## Static tunnelling rate of an atom or negative ion

### Premises and conventions

Atomic units ($\hbar=m_e=e=1$) are used until the numerical illustration. The premises are these.

1. One active electron moves in a spherical core potential that equals $-Z/r$ outside a core radius $r_c$. Here $Z$ is the charge of the residue: $Z=1$ for a neutral atom, $Z=0$ for a singly charged negative ion. Spin-orbit coupling is left out.
2. A static field adds the potential energy $-Fz$ with $F>0$, so the electron is pulled towards $+z$. The projection $m$ of the orbital angular momentum on $z$ is conserved.
3. The unperturbed level has energy $-\kappa^2/2$, a definite $l$ and no degeneracy with states of other $l$. By parity its energy shift then starts at order $F^2$. This changes $\kappa^3/F$ by a term of order $F$, which vanishes in the limit taken below.
4. The rate $w$ is the leading term for $F/\kappa^3\to0$, with the core, $\kappa$, $l$ and $m$ fixed.

Outside the core, $u=rR$ obeys $u''=[\kappa^2-2Z/r+l(l+1)/r^2]u$. Its decaying solution behaves as $r^{Z/\kappa}e^{-\kappa r}$. With $\nu=Z/\kappa$, the normalised radial function therefore has the tail

$$R(r)\to C\,\kappa^{3/2}(\kappa r)^{\nu-1}e^{-\kappa r}, \tag{1}$$

which defines the dimensionless constant $C$.

### The bound state near the field axis

Near $\theta=0$ the associated Legendre function follows from the derivative of $P_l$ at unit argument,

$$\left.\frac{d^{|m|}P_l(x)}{dx^{|m|}}\right|_{x=1}=\frac{(l+|m|)!}{2^{|m|}|m|!\,(l-|m|)!}.$$

With the normalisation of the spherical harmonic this gives

$$|Y_{lm}|\to\sqrt{\frac{(2l+1)(l+|m|)!}{4\pi(l-|m|)!}}\;\frac{\sin^{|m|}\theta}{2^{|m|}|m|!}. \tag{2}$$

Introduce parabolic coordinates $\xi=r-z$ and $\eta=r+z$. Then $r=(\xi+\eta)/2$, and the distance from the axis is $\sqrt{\xi\eta}$. For $\eta\gg\xi$ one has $r\simeq\eta/2$ in the power and $\sin\theta\simeq2\sqrt{\xi/\eta}$, while the exponent $-\kappa(\xi+\eta)/2$ is kept in full. Equations (1) and (2) become

$$|\psi|\simeq C\kappa^{3/2}\left(\frac{\kappa\eta}{2}\right)^{\nu-1}\sqrt{\frac{(2l+1)(l+|m|)!}{4\pi(l-|m|)!}}\;\frac{1}{|m|!}\left(\frac{\xi}{\eta}\right)^{|m|/2}e^{-\kappa(\xi+\eta)/2}. \tag{3}$$

### Separation outside the core

Multiply $(\nabla^2+2Z/r+2Fz-\kappa^2)\psi=0$ by $(\xi+\eta)/4$ and insert

$$\psi=\frac{f(\xi)\,g(\eta)}{\sqrt{\xi\eta}}\,\frac{e^{im\phi}}{\sqrt{2\pi}}.$$

The equation separates into

$$f''+\left[-\frac{\kappa^2}{4}+\frac{\beta_1}{\xi}+\frac{1-m^2}{4\xi^2}-\frac{F\xi}{4}\right]f=0, \tag{4}$$

$$g''+\left[-\frac{\kappa^2}{4}+\frac{\beta}{\eta}+\frac{1-m^2}{4\eta^2}+\frac{F\eta}{4}\right]g=0,\qquad \beta_1+\beta=Z. \tag{5}$$

At $F=0$ the function

$$f=\xi^{(|m|+1)/2}e^{-\kappa\xi/2} \tag{6}$$

solves (4) with $\beta_1=\kappa(|m|+1)/2$, as direct differentiation shows. Its $\xi$ dependence is that of (3). Hence

$$\frac{\beta}{\kappa}=\nu-\frac{|m|+1}{2}. \tag{7}$$

The field term in (4) shifts $\beta_1$ by an amount of order $F/\kappa^2$. The corrections to (3) in powers of $\xi/\eta$ belong to solutions of (4) with larger $\beta_1$, hence smaller $\beta$. Both effects drop out in the limit, as the power law (11) will show.

Now choose a matching point $\eta_0=\kappa^{-1}(\kappa^3/F)^{1/4}$. As $F/\kappa^3\to0$, $\kappa\eta_0\to\infty$, so the tail (3) holds there. At the same time $F\eta_0^2/\kappa\to0$, so the field has not yet altered it. Comparison of (3) with the product form gives, at $\eta_0$,

$$g=A\,\eta^{\beta/\kappa}e^{-\kappa\eta/2},\qquad A^2=\frac{C^2\kappa^3}{2}\left(\frac{\kappa}{2}\right)^{2\nu-2}\frac{(2l+1)(l+|m|)!}{(l-|m|)!\,(|m|!)^2}. \tag{8}$$

### Passage through the barrier

For $\eta>\eta_0$ the term $(1-m^2)/4\eta^2$ changes the action by an amount of order $1/(\kappa\eta_0)$, which vanishes. Under the barrier write $g''=q^2g$ with

$$q^2=\frac{\kappa^2}{4}-\frac{\beta}{\eta}-\frac{F\eta}{4}.$$

Let $\eta_1$ be the outer zero of $q$, and let $p=\sqrt{-q^2}$ beyond it. Near $\eta_1$ the equation is Airy's. The outgoing solution is $\mathrm{Bi}+i\,\mathrm{Ai}$. On the allowed side its modulus is $\pi^{-1/2}x^{-1/4}$ at argument $-x$. On the forbidden side its dominant part is $\pi^{-1/2}x^{-1/4}e^{2x^{3/2}/3}$ at argument $x$. The semiclassical amplitudes thus connect with unit coefficient. Since $q(\eta_0)\to\kappa/2$,

$$p|g|^2=\frac{\kappa}{2}\,g(\eta_0)^2\exp\left(-2\int_{\eta_0}^{\eta_1}q\,d\eta\right) \tag{9}$$

beyond the barrier.

For the action put $t=F\eta/\kappa^2$, $t_0=F\eta_0/\kappa^2$, $\epsilon=4\beta F/\kappa^4$, and let $t_1$ be the value of $t$ at $\eta_1$:

$$2\int_{\eta_0}^{\eta_1}q\,d\eta=\frac{\kappa^3}{F}\int_{t_0}^{t_1}\sqrt{1-t-\frac{\epsilon}{t}}\;dt.$$

Expand to first order in $\epsilon$. The remainder of the integral is of order $\epsilon^2/t_0$ from the lower end and at most of order $|\epsilon|^{3/2}$ from the turning point. Multiplied by $\kappa^3/F$, both vanish in the limit. The zeroth-order term is

$$\frac{2}{3F}(\kappa^2-F\eta_0)^{3/2}\to\frac{2\kappa^3}{3F}-\kappa\eta_0,$$

and the first-order term is

$$-\frac{2\beta}{\kappa}\int_{t_0}^{1}\frac{dt}{t\sqrt{1-t}}=-\frac{2\beta}{\kappa}\ln\frac{1+\sqrt{1-t_0}}{1-\sqrt{1-t_0}}\to-\frac{2\beta}{\kappa}\ln\frac{4\kappa^2}{F\eta_0}. \tag{10}$$

Insert these and (8) into (9). The factors $e^{\pm\kappa\eta_0}$ and $\eta_0^{\pm2\beta/\kappa}$ cancel, so the result does not depend on the matching point:

$$p|g|^2=\frac{\kappa A^2}{2}\left(\frac{4\kappa^2}{F}\right)^{2\beta/\kappa}e^{-2\kappa^3/3F}. \tag{11}$$

The power in (11) settles the two points left open. A shift of $\beta$ of order $F/\kappa^2$ changes the result by a relative amount of order $(F/\kappa^3)\ln(\kappa^3/F)$. A component with smaller $\beta$ carries a lower power of $\kappa^2/F$. Both contributions vanish relative to (11).

### Flux and rate

The scale factors on a surface $\eta=\text{const}$ satisfy $h_\xi h_\phi/h_\eta=\eta$. The outward flux of a state of unit norm is therefore

$$w=\int_0^{2\pi}d\phi\int_0^\infty d\xi\;\eta\,\mathrm{Im}\left(\psi^*\frac{\partial\psi}{\partial\eta}\right)=p|g|^2\int_0^\infty\frac{f^2}{\xi}\,d\xi.$$

With (6),

$$\int_0^\infty\xi^{|m|}e^{-\kappa\xi}\,d\xi=\frac{|m|!}{\kappa^{|m|+1}}. \tag{12}$$

By (7), $2\beta/\kappa=2\nu-|m|-1$. Write $4\kappa^2/F=(2\kappa^3/F)(2/\kappa)$ and collect the powers of $\kappa/2$ from (8) and (11):

$$\left(\frac{\kappa}{2}\right)^{2\nu-1}\left(\frac{2}{\kappa}\right)^{2\nu-|m|-1}=\left(\frac{\kappa}{2}\right)^{|m|}.$$

The product of (11) and (12) is then

$$\boxed{\,w=\frac{\kappa^2C^2}{2}\,\frac{(2l+1)(l+|m|)!}{2^{|m|}|m|!\,(l-|m|)!}\left(\frac{2\kappa^3}{F}\right)^{2\nu-|m|-1}e^{-2\kappa^3/3F}\,} \tag{13}$$

This is the rate for one electron in the orbital $(l,m)$.

Two special cases follow.

- **Hydrogen ground state.** Here $Z=\kappa=\nu=1$ and $R=2e^{-r}$, so $C=2$ and $w=(4/F)\,e^{-2/3F}$.
- **Zero-range $s$ state.** Here $\nu=0$ and the normalised function is $R=\sqrt{2\kappa}\,e^{-\kappa r}/r$, so $C^2=2$ and $w=(F/2\kappa)\,e^{-2\kappa^3/3F}$.

### Illustration: a 2p electron of a model F⁻ ion

Detachment leaves a neutral residue, so $Z=\nu=0$. For $l=1$ the angular factor in (13) is 3 both for $m=0$ and for $|m|=1$. Hence

$$w_0=\frac{3C^2F}{4\kappa}e^{-2\kappa^3/3F},\qquad w_1=\frac{3C^2F^2}{8\kappa^4}e^{-2\kappa^3/3F},\qquad \frac{w_0}{w_1}=\frac{2\kappa^3}{F}. \tag{14}$$

The model ion has an assumed binding energy of 3.4 eV and an assumed tail constant $C=$ 1.2, both the same for all $m$. The field is 2.5 V/nm. In atomic units these give $\kappa=$ 0.500, $F=$ 0.00486 and $F/\kappa^3=$ 0.0389. The exponent $2\kappa^3/3F$ is 17.1. Division by the atomic unit of time, $\hbar/E_h$, converts the rates to SI units:

| Orbital | Rate per electron (s⁻¹) |
|---|---|
| $m=0$ | 1.58 × 10⁷ |
| $m=+1$ or $m=-1$ | 3.07 × 10⁵ |

The ratio is $w_0/w_1=$ 51.4. The exponential is common to both orbitals, so the whole difference comes from the power of $2\kappa^3/F$. With equal occupation of the three orbitals, the two with $|m|=1$ together contribute $2w_1$, and the $m=0$ orbital supplies 96.3 percent of the detachment rate of this model.

How do the field strength and the orbital's orientation together set the detachment rate? The plot shows $w_0$ and $w_1$ from (14) against the field, with the binding energy held at 3.4 eV and the tail constant at $C=$ 1.2. Both rates climb by many orders of magnitude through their common exponential, while the $m=0$ rate stays above the other by the factor $2\kappa^3/F$, which shrinks as the field grows.

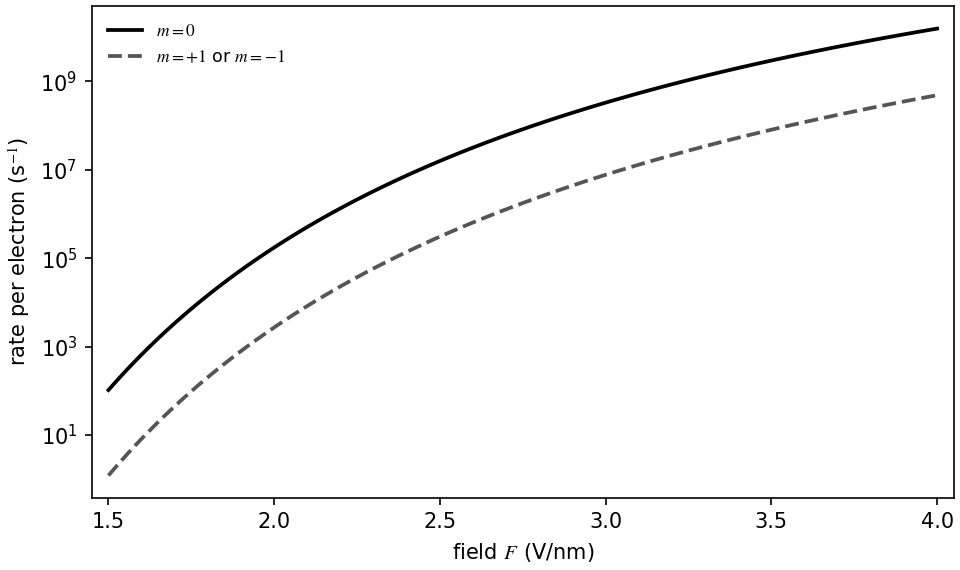

